# Peak heating of a buried tier after a short surface anneal

A pulse leaves an absorbed energy $F$ per unit area at the surface of a uniform half-space. At depth $z$ the temperature first rises, then falls. Its greatest rise and the time of that rise are

$$
\theta_{\max}(z)=\sqrt{\frac{2}{\pi e}}\;\frac{F}{\rho c\,z},\qquad t_{\max}(z)=\frac{z^2}{2D}.
$$

Here $\rho c$ is the heat capacity per unit volume, $\kappa$ the thermal conductivity and $D=\kappa/(\rho c)$ the diffusivity. At fixed $F$, $\rho c$ and $z$, the conductivity sets the time of the peak and leaves its height unchanged.

The prefactor is 0.484. The quantity $F/(\rho c\,z)$ is the rise that would result if the whole energy were spread evenly between the surface and depth $z$, so the tier reaches this fraction of that even rise.

## The model and its conventions

- The depth $z$ is measured from the surface into the solid, which fills $z>0$.
- $\theta(z,t)$ is the temperature rise above the uniform starting temperature.
- The pulse acts at $t=0$ and deposits its energy at $z=0$, evenly across the wafer, so that $\theta$ depends on $z$ and $t$ alone.
- For $t>0$ no heat crosses the surface.
- $\rho c$ and $\kappa$ are constants, and heat flows by Fourier's law. The flux into the solid is $j=-\kappa\,\partial\theta/\partial z$.

Energy conservation in a thin slice gives $\rho c\,\partial\theta/\partial t=-\partial j/\partial z$, hence

$$
\frac{\partial\theta}{\partial t}=D\,\frac{\partial^2\theta}{\partial z^2},\qquad
\left.\frac{\partial\theta}{\partial z}\right|_{z=0}=0,\qquad
\rho c\int_0^\infty\theta\,dz=F\quad(t>0).
$$

Both derivations start from these three statements. The first resolves the heat into cosine waves and maximises over time. The second uses the absence of a built-in length and finds the peak from the curvature of the depth profile.

## Derivation 1: cosine waves

**Step 1: transform the heat equation.** Define the amplitude of the wave with wavenumber $q$ by

$$
a(q,t)=\int_0^\infty\theta(z,t)\cos(qz)\,dz .
$$

Multiply the heat equation by $\cos(qz)$ and integrate over depth. Two integrations by parts give

$$
\int_0^\infty\frac{\partial^2\theta}{\partial z^2}\cos(qz)\,dz
=\left[\frac{\partial\theta}{\partial z}\cos(qz)+q\,\theta\sin(qz)\right]_0^\infty-q^2a .
$$

The bracket vanishes at infinity because $\theta$ and its slope decay there. At $z=0$ its first term vanishes because the surface is insulated, and its second because $\sin 0=0$. Each wave therefore decays on its own:

$$
\frac{da}{dt}=-Dq^2a .
$$

**Step 2: insert the pulse.** At $t=0$ all the energy lies at $z=0$, where $\cos(qz)=1$. Every wave starts with the same amplitude, $a(q,0)=F/(\rho c)$, so

$$
a(q,t)=\frac{F}{\rho c}\,e^{-Dq^2t}.
$$

**Step 3: return to depth.** The inverse cosine transform is

$$
\theta(z,t)=\frac{2}{\pi}\int_0^\infty a(q,t)\cos(qz)\,dq
=\frac{F}{\pi\rho c}\,\mathrm{Re}\int_{-\infty}^{\infty}e^{-Dtq^2+iqz}\,dq .
$$

Complete the square in the exponent:

$$
-Dtq^2+iqz=-Dt\left(q-\frac{iz}{2Dt}\right)^2-\frac{z^2}{4Dt}.
$$

The integrand is analytic in $q$ and vanishes at both ends of the strip between the real line and the shifted line. The path can therefore be moved by $iz/(2Dt)$ without changing the integral, and a Gaussian integral of value $\sqrt{\pi/(Dt)}$ remains. The temperature rise is

$$
\theta(z,t)=\frac{F}{\rho c\sqrt{\pi Dt}}\;e^{-z^2/(4Dt)} .
$$

**Step 4: maximise at fixed depth.** The logarithm has the time derivative

$$
\frac{\partial\ln\theta}{\partial t}=-\frac{1}{2t}+\frac{z^2}{4Dt^2}=\frac{z^2-2Dt}{4Dt^2}.
$$

It is positive before $t=z^2/(2D)$ and negative afterwards. This time thus marks the single maximum. There $Dt=z^2/2$, the exponent equals $-1/2$, and

$$
\theta_{\max}=\frac{F}{\rho c}\,\sqrt{\frac{2}{\pi z^2}}\;e^{-1/2}
=\sqrt{\frac{2}{\pi e}}\;\frac{F}{\rho c\,z}.
$$

## Derivation 2: scaling and an inflection point

**Step 1: find the form of the solution.** The problem contains two parameters. They are $D$, with unit $\mathrm{m^2/s}$, and $F/(\rho c)$, with unit $\mathrm{K\,m}$. The kelvin enters through $F/(\rho c)$ alone, so $\theta$ is proportional to it. The remaining factor is an inverse length built from $z$, $t$ and $D$. Since the solution is unique, it must have the form

$$
\theta(z,t)=\frac{F}{\rho c\sqrt{Dt}}\;f(\eta),\qquad \eta=\frac{z}{\sqrt{Dt}},
$$

with a function $f$ still unknown.

**Step 2: count the energy above the tier.** The energy per area between the surface and depth $z$ is

$$
E(z,t)=\rho c\int_0^z\theta(z',t)\,dz'=F\int_0^{\eta}f(\eta')\,d\eta' .
$$

It depends on $z$ and $t$ through $\eta$ alone. At fixed $z$, $\partial\eta/\partial t=-\eta/(2t)$. No heat crosses the surface, so what this layer loses flows down through depth $z$:

$$
j(z,t)=-\frac{\partial E}{\partial t}=\frac{F\,\eta f(\eta)}{2t}=\frac{\rho c\,z\,\theta}{2t}.
$$

**Step 3: bring in Fourier's law.** Setting this flux equal to $-\kappa\,\partial\theta/\partial z$ yields a first-order equation in depth:

$$
\frac{\partial\theta}{\partial z}=-\frac{z}{2Dt}\,\theta .
$$

**Step 4: find the time of the peak.** Differentiate once more with respect to $z$ and insert the same equation:

$$
\frac{\partial^2\theta}{\partial z^2}=\frac{\theta}{2Dt}\left(\frac{z^2}{2Dt}-1\right).
$$

By the heat equation, $\partial\theta/\partial t$ has the sign of this curvature. The tier warms while $z^2>2Dt$ and cools once $z^2<2Dt$. Its peak occurs when the inflection point of the profile, at $z=\sqrt{2Dt}$, passes through it. This gives $t_{\max}=z^2/(2D)$ before the profile itself has been worked out.

**Step 5: find the height of the peak.** Integrating the equation of Step 3 from the surface downwards gives

$$
\theta(z,t)=\theta(0,t)\,e^{-z^2/(4Dt)} .
$$

The total energy fixes the surface value:

$$
F=\rho c\,\theta(0,t)\int_0^\infty e^{-z^2/(4Dt)}\,dz=\rho c\,\theta(0,t)\sqrt{\pi Dt}.
$$

At the peak $\sqrt{Dt}=z/\sqrt2$. The surface rise at that moment is $\sqrt{2/\pi}\,F/(\rho c\,z)$, and the tier has $e^{-1/2}$ of it:

$$
\theta_{\max}=\sqrt{\frac{2}{\pi e}}\;\frac{F}{\rho c\,z}.
$$

The energy count of Step 2 adds a useful picture. With $f(\eta)=e^{-\eta^2/4}/\sqrt\pi$, the share of the energy above depth $z$ is $\mathrm{erf}(\eta/2)$. At the peak $\eta=\sqrt2$, so 68.3 % of the absorbed energy still lies above the tier, whatever its depth.

## What each route assumes

Both routes use the model stated at the start: a uniform half-space, constant $\rho c$ and $\kappa$, Fourier's law, an insulated surface after the pulse, and energy deposited at $z=0$ at one instant. They differ in what they add.

| | Derivation 1 | Derivation 2 |
|---|---|---|
| Added premise | The solution is a superposition of cosine waves | The solution is unique and the problem has no length or time of its own |
| Use of the insulated surface | Removes the boundary term for each wave | Makes the loss of the upper layer equal to the flux at depth $z$ |
| Use of the deposited energy | Sets the starting amplitude of every wave | Sets the surface temperature through the total |
| Condition for the peak | Zero time derivative of the explicit solution | Zero curvature of the depth profile |

The difference matters when the model is changed. Suppose the energy is deposited over a finite depth instead of at $z=0$. Derivation 1 survives up to the start of Step 2, where the cosine transform of the new starting profile replaces the constant $F/(\rho c)$. Derivation 2 loses its first step, because the deposition depth is a new length from which a second dimensionless variable can be formed.

## A silicon tier under a nanosecond pulse

Take cover, tier and substrate together as one silicon half-space, with the tier at a depth of 1000 nm. The compiled thermal conductivity of silicon is 130 W/(m K) (Ioffe Institute, temperature not stated). The volumetric heat capacity is an assumed 1.7 J/(cm³ K). Temperatures and times below are therefore results of this model. The diffusivity is

$$D=\frac{\kappa}{\rho c},$$

which gives 0.765 cm²/s.

For an absorbed energy of 200 J/m², the tier has its peak rise of 56.9 K at 6.54 ns. Two other depths show the scaling. The last column is explained in the next section.

| Depth (nm) | Peak rise (K) | Time of peak (ns) | Lower bound on peak ratio, finite pulse |
|---|---|---|---|
| 500 | 114 | 1.63 | 0.952 |
| 1000 | 56.9 | 6.54 | 0.995 |
| 2000 | 28.5 | 26.2 | 1.00 |

Doubling the depth halves the peak rise and delays it by a factor of four. Halving $\kappa$ at the same $\rho c$ would move the peak at 1000 nm to 13.1 ns and leave its height at 56.9 K.

The plot below shows the temperature rise at the three depths after an instantaneous pulse of 200 J/m², with $\rho c$ held fixed, and at 1000 nm also for half the conductivity. With greater depth the peak comes later and is lower. The two curves for 1000 nm peak at different times but reach the same height, marked as $\theta_{\max}$.

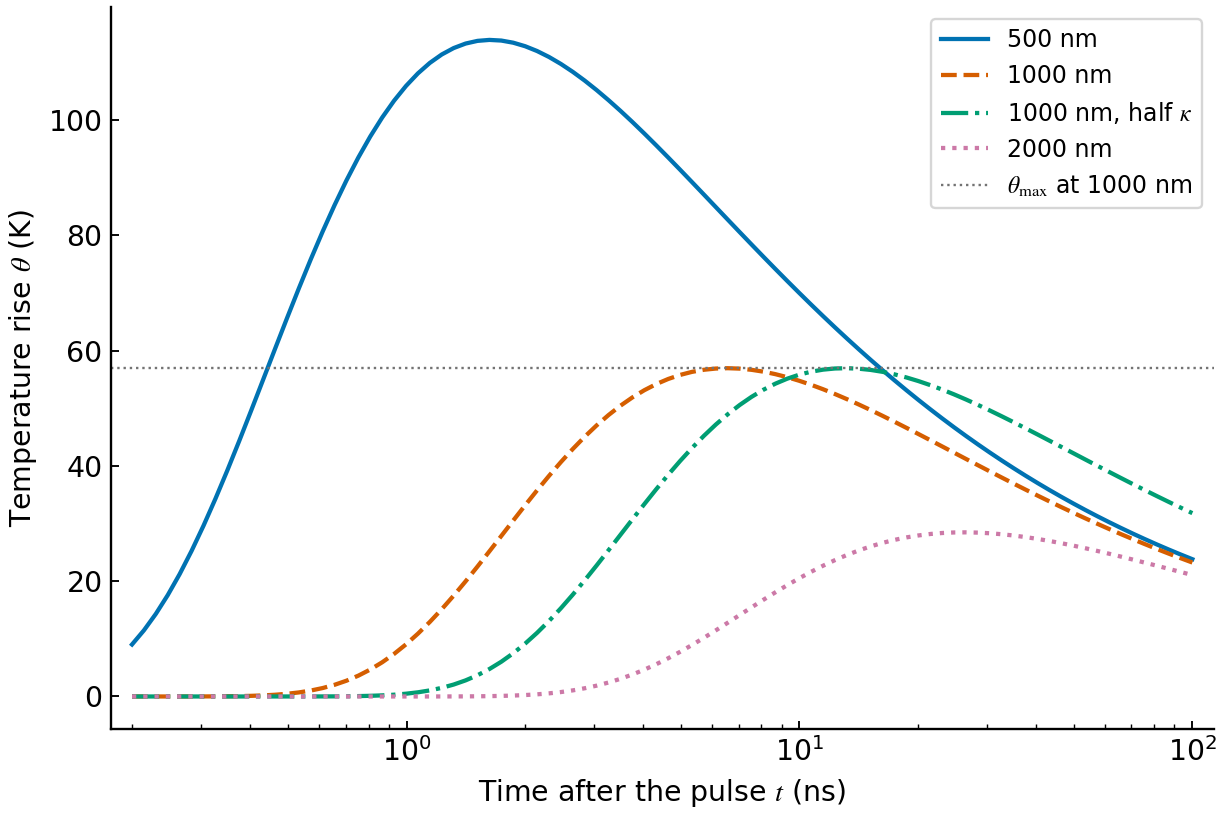

The result can also be turned round to give an energy budget. If the tier may warm by at most $\theta_{\mathrm{lim}}$, the absorbed energy must satisfy

$$
F\le\sqrt{\frac{\pi e}{2}}\;\rho c\,z\,\theta_{\mathrm{lim}} .
$$

For a limit of 100 K at 1000 nm, the budget is 351 J/m².

## How a finite pulse changes the peak

Let the same energy $F$ now be absorbed over a duration $t_p$, here 1 ns. The heat equation is linear, so the temperature rise is the sum of the responses to the separate portions of energy. Each portion has its own age, which is the time since it was absorbed. Relative to $\theta_{\max}$, the response to the whole energy at an age of $x\,t_{\max}$ is

$$
h(x)=\frac{1}{\sqrt{x}}\,\exp\left(\frac12-\frac{1}{2x}\right),\qquad h(1)=1 .
$$

The temperature ratio of a finite pulse is an average of $h$ over the ages of its portions. This gives two bounds for any pulse shape.

- **Upper bound.** No value of $h$ exceeds 1, so the peak rise cannot exceed $\theta_{\max}$. The energy budget above therefore remains safe within the model.
- **Lower bound.** At the time $t_{\max}+t_p$ every portion has an age between $t_{\max}$ and $t_{\max}+t_p$. In this range $h$ falls with age, so the average is at least $h(1+t_p/t_{\max})$.

The last column of the table lists this lower bound. It rises towards 1 with depth because $t_p/t_{\max}=2Dt_p/z^2$ falls.

For a pulse of constant power the ratio can be calculated directly. During the pulse the tier keeps warming. After the pulse, the rate of change of its temperature is proportional to $h(x)-h(x-r)$, where $x=t/t_{\max}$, $t$ is counted from the start of the pulse, and $r=t_p/t_{\max}$. The peak lies at the root $x_p$ of this difference, and its height relative to $\theta_{\max}$ is

$$
\frac{1}{r}\int_{x_p-r}^{x_p}h(x)\,dx .
$$

At 1000 nm the peak comes 7.06 ns after the start of the pulse. It lies 0.049 % below the value for an instantaneous pulse.